# Kinetic crystallisation thickness of a growing amorphous film

## Statement

A film is deposited in the amorphous state and crystallises while it grows. The premises are these.

1. Deposition starts at $t=0$ on a flat, laterally unbounded substrate that carries no seeds. The thickness is $h=vt$, with a constant deposition rate $v$, and crystallisation does not change it.
2. Nuclei of zero size appear in the amorphous material at random and independently (a Poisson process), at a constant rate $J$ per unit volume. The two faces of the film supply no additional nuclei.
3. Each nucleus at once becomes a column through the whole film and keeps spanning it as it thickens. The edge of the column advances laterally at a constant speed $u$ and stops where it meets another grain.

The expected crystalline fraction of the film area is then

$$X(h)=1-\exp\left(-\frac{\pi J u^2h^4}{12v^3}\right)=1-\exp\left[-\left(\frac{h}{h_c}\right)^4\right]. \tag{1}$$

The **crystallisation thickness** $h_c$, at which $X=1-1/e$, and the time $t_c=h_c/v$ needed to reach it are

$$h_c=\left(\frac{12v^3}{\pi Ju^2}\right)^{1/4},\qquad t_c=\left(\frac{12}{\pi Ju^2v}\right)^{1/4}. \tag{2}$$

At fixed $J$ and $u$, the thickness scales as $v^{3/4}$ and the time as $v^{-1/4}$. A faster deposition therefore crystallises sooner, but at a greater thickness.

**General statement.** Let $h(t)$ be any prescribed, non-decreasing thickness of a film that has no grains at $t=0$. Under premises 2 and 3,

$$X(t)=1-e^{-A(t)},\qquad A(t)=\pi Ju^2\int_0^t h(t')\,(t-t')^2\,dt'. \tag{3}$$

Equation (1) is the case $h=vt$.

**Finite spanning speed.** If premise 3 is replaced by growth at speed $u$ in all directions, and $\varepsilon=v/u<1$, the crystalline fraction of the free surface is

$$X_s=1-\exp\left[-g(\varepsilon)\left(\frac{h}{h_c}\right)^4\right],\qquad g(\varepsilon)=(1-\varepsilon)^2(1+2\varepsilon). \tag{4}$$

Since $g\to1$ as $\varepsilon\to0$, the condition that grains span the film quickly is $v\ll u$.

## The smallest model: one site with two states

The model follows a single site, meaning one point of the substrate plane with the film above it. The site is either amorphous, with probability $p(t)$, or crystalline, and it switches once, when a grain edge reaches it. All sites are statistically equivalent, so the expected crystalline area fraction is $X=1-p$.

### Removing the collisions

Seen from above, an unobstructed grain is a disc whose radius $r$ grows at speed $u$. Two changes of bookkeeping leave the crystalline area as it is.

First, the discs may be allowed to grow through one another. Consider the disc that reaches the site first. If another disc had blocked its straight path by reaching some point of that path earlier, the other disc, moving at the same speed, would also have reached the site earlier. The first arrival is thus unobstructed.

Second, nuclei may be allowed to appear in crystalline material too. Such a fictitious nucleus starts inside an older disc. Both radii grow at speed $u$, so by the triangle inequality the new disc stays inside the older one and covers nothing new.

The crystalline area is therefore the union of freely growing discs, born as a Poisson process at the rate $Jh(t)$ per unit area.

### The switching rate

Let $m_j(t)$ be the mean sum of $r^j$ over all discs, fictitious ones included, per unit substrate area. Then $m_0$ is the number of discs per area, $2\pi m_1$ is their perimeter per area, and $\pi m_2$ is their area per area, with overlaps counted repeatedly.

A disc of radius $r$ reaches the site during $dt$ if its centre lies in a ring of area $2\pi r\,u\,dt$ around the site. Summing over discs gives a mean number of arrivals $2\pi u\,m_1\,dt$. The births that produce these arrivals occupy a region of position and birth time that is disjoint from the region that produces earlier arrivals. Poisson counts in disjoint regions are independent, so the arrival rate is unchanged by the knowledge that the site is still amorphous. Hence

$$\frac{dp}{dt}=-k(t)\,p,\qquad k=2\pi u\,m_1,\qquad p(0)=1. \tag{5}$$

### The chain that drives the site

New discs add to $m_0$ at the rate $Jh$. They have zero radius and add nothing to $m_1$ or $m_2$ at birth. Each existing disc obeys $dr/dt=u$ and $d(r^2)/dt=2ur$. The equations close:

$$\frac{dh}{dt}=v,\qquad \frac{dm_0}{dt}=Jh,\qquad \frac{dm_1}{dt}=u\,m_0,\qquad \frac{dm_2}{dt}=2u\,m_1. \tag{6}$$

With the column vector $\mathbf w=(1,h,m_0,m_1,m_2)^{\mathsf T}$ they read

$$\frac{d\mathbf w}{dt}=M\mathbf w,\qquad M=\begin{pmatrix}0&0&0&0&0\\ v&0&0&0&0\\ 0&J&0&0&0\\ 0&0&u&0&0\\ 0&0&0&2u&0\end{pmatrix},$$

with $\mathbf w(0)=(1,0,0,0,0)^{\mathsf T}$.

### Solution in closed form

Each application of $M$ moves an entry one place down the chain, so $M^5=0$ and the series for $e^{Mt}$ ends with its fourth-order term. The entry that lies $j$ links below the top equals the product of those $j$ link coefficients times $t^j/j!$:

$$h=vt,\qquad m_0=\frac{Jvt^2}{2},\qquad m_1=\frac{Jvut^3}{6},\qquad m_2=\frac{Jvu^2t^4}{12}. \tag{7}$$

By (5) and the last equation of (6), $k=\pi\,dm_2/dt$. The rate and the survival probability are therefore

$$k=\frac{\pi}{3}Jvu^2t^3,\qquad p=e^{-\pi m_2}=\exp\left(-\frac{\pi Jvu^2t^4}{12}\right). \tag{8}$$

Substituting $t=h/v$ gives (1), and setting the exponent equal to $-1$ gives (2).

The four powers of $t$ correspond to the four links: one for thickening, one for continuing nucleation and two for lateral growth. The deposition rate appears in one link, while $t^4=h^4/v^4$ brings four inverse powers of it. The result is the combination $h^4/v^3$, and with it the exponent $3/4$.

If $-\ln p$ is to be a linear combination of the chain variables, the chain cannot be shortened within the class of homogeneous linear systems with constant coefficients. By the Cayley–Hamilton theorem, any linear combination of the variables of such a system of dimension $n$ obeys a homogeneous differential equation of order $n$ with constant coefficients. The function $t^4$ and its first four derivatives are linearly independent, so obtaining $-\ln p\propto t^4$ as such a combination requires $n\ge5$.

## Proof of the general statement and comparison

Take an arbitrary thickness history $h(t)$. A disc born at time $t'$ covers the site at time $t$ if its centre lies within the distance $u(t-t')$, that is, in an area $\pi u^2(t-t')^2$. The mean number of births per area in $dt'$ is $Jh(t')\,dt'$. Multiplying and integrating shows that the mean number of discs covering the site is the quantity $A(t)$ of (3). This number has a Poisson distribution, so it is zero with probability $e^{-A}$. This proves (3).

For $h=vt'$ at time $t'$, put $t'=xt$:

$$A=\pi Ju^2vt^4\int_0^1x(1-x)^2\,dx=\frac{\pi Ju^2vt^4}{12}.$$

This equals $\pi m_2$ of (7) at all times, so the two-state model and the general statement coincide.

The agreement extends to each link. Differentiating (3) three times gives

$$\frac{d^3A}{dt^3}=2\pi Ju^2h(t),$$

with $A$ and its first two derivatives zero at $t=0$. The last three equations of (6) give the same equation and the same initial values for $\pi m_2$. Thus $A=\pi m_2$, $dA/dt=k$ and $d^2A/dt^2=2\pi u^2m_0$ for any thickness history.

For a film that has its full thickness $h$ from the start, (3) gives $A=\pi Ju^2ht^3/3$. This is four times the value for a film that grows steadily to the same thickness in the same time.

## Consequences

**Width of the transition.** Inverting (1), the fraction $X$ is reached at

$$h_X=h_c\left[\ln\frac{1}{1-X}\right]^{1/4}. \tag{9}$$

Every fixed threshold therefore gives the same $v^{3/4}$ law. Half of the area is crystalline at 0.912 times $h_c$. The thicknesses at which $X=9/10$ and $X=1/10$ stand in the ratio 2.16, whatever the values of $J$, $u$ and $v$.

**Final grain size.** Real nuclei form in amorphous material, so their mean birth rate per area is $Jhp$. If deposition continues indefinitely, their number per area tends to

$$N=\int_0^\infty Jvt\,e^{-(t/t_c)^4}\,dt=\frac{\sqrt\pi}{4}Jvt_c^2=\frac{\sqrt{3Jv}}{2u}.$$

The substitution $y=(t/t_c)^2$ turns the integral into a Gaussian one, and the last step uses (2). Define the grain size $D$ as the square root of the mean area per grain:

$$D=N^{-1/2}=\left(\frac{\sqrt\pi}{3}\right)^{1/2}\frac{u}{v}\,h_c. \tag{10}$$

At fixed $J$ and $u$ it scales as $v^{-1/4}$.

**Rate needed to keep a film amorphous.** By (1), a film of final thickness $H$ has a crystalline fraction of at most $X_*$ at the end of deposition if

$$v\ge v_{\min}=\left[\frac{\pi Ju^2H^4}{12\ln[1/(1-X_*)]}\right]^{1/3}. \tag{11}$$

The required rate rises as $H^{4/3}$.

## Proof for a finite spanning speed

Keep premises 1 and 2. Let each nucleus grow at speed $u$ in all directions within the film, and let newly deposited material be amorphous until a front reaches it.

A point of the film is now crystalline if a nucleus of age $s$ lies within the distance $us$ of it. The moving surface does not obstruct the connection. A straight path, travelled at constant speed from the birth of the nucleus to the point, has a height between $0$ and $vt$ at both ends. These bounds are linear in time, so the path stays inside the film. The two arguments that removed the collisions apply to spheres as they do to discs.

Take a point on the free surface and a nucleus at depth $z$ below it. The material at that depth was deposited a time $z/v$ ago, so $s\le z/v$. The front needs the time $z/u$ to cross that depth, so $s\ge z/u$. For an age between these limits, the nucleus covers the point if its lateral position lies in a disc of area $\pi(u^2s^2-z^2)$. For $u>v$ the mean number of covering grains is

$$A_s=\pi J\int_0^h dz\int_{z/u}^{z/v}(u^2s^2-z^2)\,ds=\pi J\,\frac{h^4}{4}\left(\frac{u^2}{3v^3}-\frac1v+\frac{2}{3u}\right).$$

Factoring out $u^2/(3v^3)$ gives

$$A_s=\left(\frac{h}{h_c}\right)^4\left(1-3\varepsilon^2+2\varepsilon^3\right).$$

The polynomial equals $g(\varepsilon)$, and $X_s=1-e^{-A_s}$ proves (4). For $v\ge u$ the interval of ages has no extent, and the free surface stays amorphous during deposition.

The surface reaches $X_s=1-1/e$ at the thickness

$$h_s=h_c\,g^{-1/4}=h_c\left[1+\tfrac34\varepsilon^2+O(\varepsilon^3)\right]. \tag{12}$$

Since $dg/d\varepsilon=-6\varepsilon(1-\varepsilon)$, its local exponent at fixed $J$ and $u$ is

$$\nu=\frac{d\ln h_s}{d\ln v}=\frac34+\frac{3\varepsilon^2}{2(1-\varepsilon)(1+2\varepsilon)}. \tag{13}$$

The exponent tends to $3/4$ as $v/u\to0$. Both $h_s$ and $\nu$ diverge as $v$ approaches $u$ from below.

## Numbers for a model of amorphous silicon

Consider a model of amorphous silicon deposited at 580 °C. The temperature enters through $J$ and $u$, for which the assumed values are $J$ = 10¹⁰ cm⁻³ s⁻¹ and $u$ = 0.4 nm/s, both taken as independent of the deposition rate. All results below belong to this model.

At $v$ = 0.04 nm/s, equation (2) gives $h_c$ = 111 nm and $t_c$ = 2780 s. Half of the area is crystalline at 101 nm. The final grain density is 1.37 × 10⁸ cm⁻², and the grain size is $D$ = 855 nm.

The first table compares the two-state model (8) with a numerical quadrature of the general formula (3) and with the surface fraction (4).

| $h$ (nm) | $k$ (s⁻¹) | $X$, two-state model | $X$, general formula | $X_s$, finite spanning speed |
|---|---|---|---|---|
| 40 | 6.70 × 10⁻⁵ | 0.0166 | 0.0166 | 0.0162 |
| 80 | 5.36 × 10⁻⁴ | 0.2352 | 0.2352 | 0.2294 |
| 120 | 0.00181 | 0.7426 | 0.7426 | 0.7326 |
| 160 | 0.00429 | 0.9863 | 0.9863 | 0.9845 |

The two columns for $X$ agree. Here $\varepsilon$ = 0.10 and $g$ = 0.972, so the finite spanning speed raises the transition thickness at the surface by 0.71 percent.

The second table varies the deposition rate, using (2), (10), (12) and (13).

| $v$ (nm/s) | $\varepsilon$ | $h_c$ (nm) | $t_c$ (s) | $D$ (nm) | $h_s$ (nm) | $\nu$ |
|---|---|---|---|---|---|---|
| 0.01 | 0.025 | 39.3 | 3930 | 1210 | 39.3 | 0.751 |
| 0.04 | 0.10 | 111 | 2780 | 855 | 112 | 0.764 |
| 0.16 | 0.40 | 314 | 1970 | 604 | 350 | 0.972 |

From the first row to the last the rate rises by a factor of 16. The thickness $h_c$ rises by $16^{3/4}=8$, while $t_c$ and $D$ are halved. The surface thickness $h_s$ rises by the larger factor 8.91, because $g$ falls as $v/u$ grows.

The plot below shows $h_c$ and $h_s$ against the deposition rate on logarithmic axes, at fixed $J$ = 10¹⁰ cm⁻³ s⁻¹ and $u$ = 0.4 nm/s. The thickness $h_c$ follows a straight line of slope $3/4$. The surface thickness $h_s$ is indistinguishable from it for $v\ll u$, but bends upward and diverges as $v$ approaches $u$, just beyond the right edge of the plot.

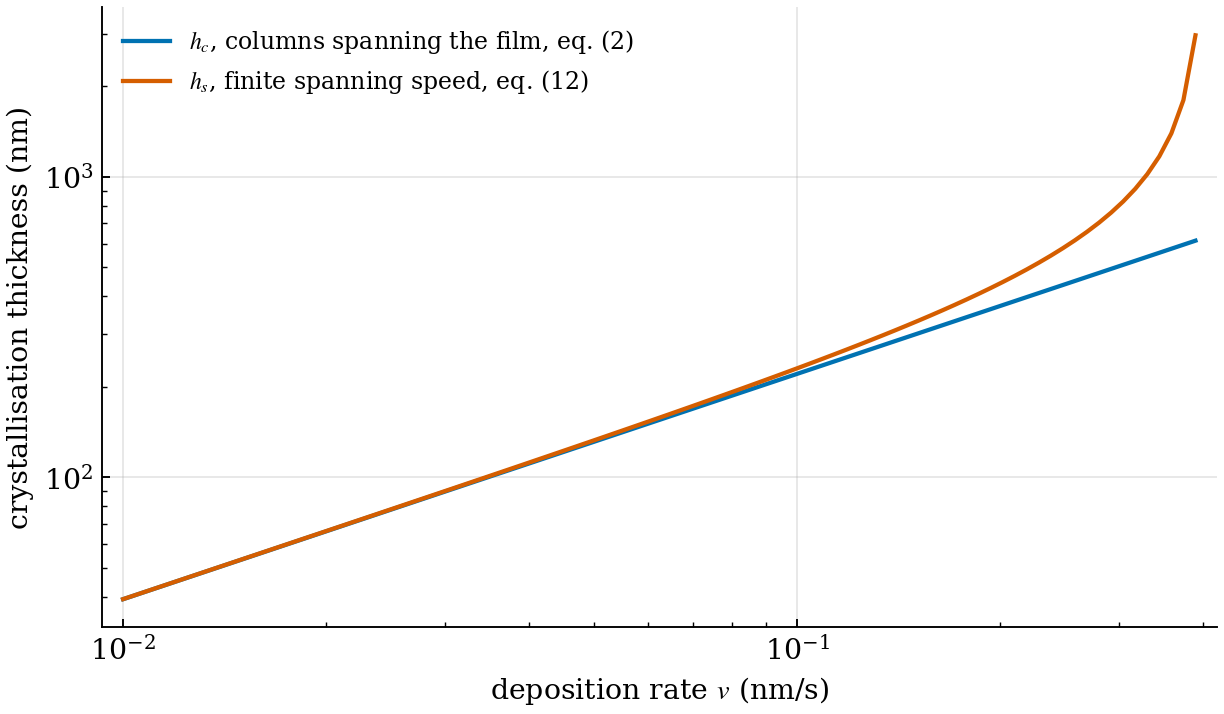

For a film of thickness $H$ = 50 nm with an allowed crystalline fraction $X_*$ = 0.01, equation (11) requires a rate of at least 0.0639 nm/s. With the collisions removed, the part of each freely growing sphere within the film lies inside the freely growing column of the same nucleus, so this rate also meets the limit when the spanning speed is finite.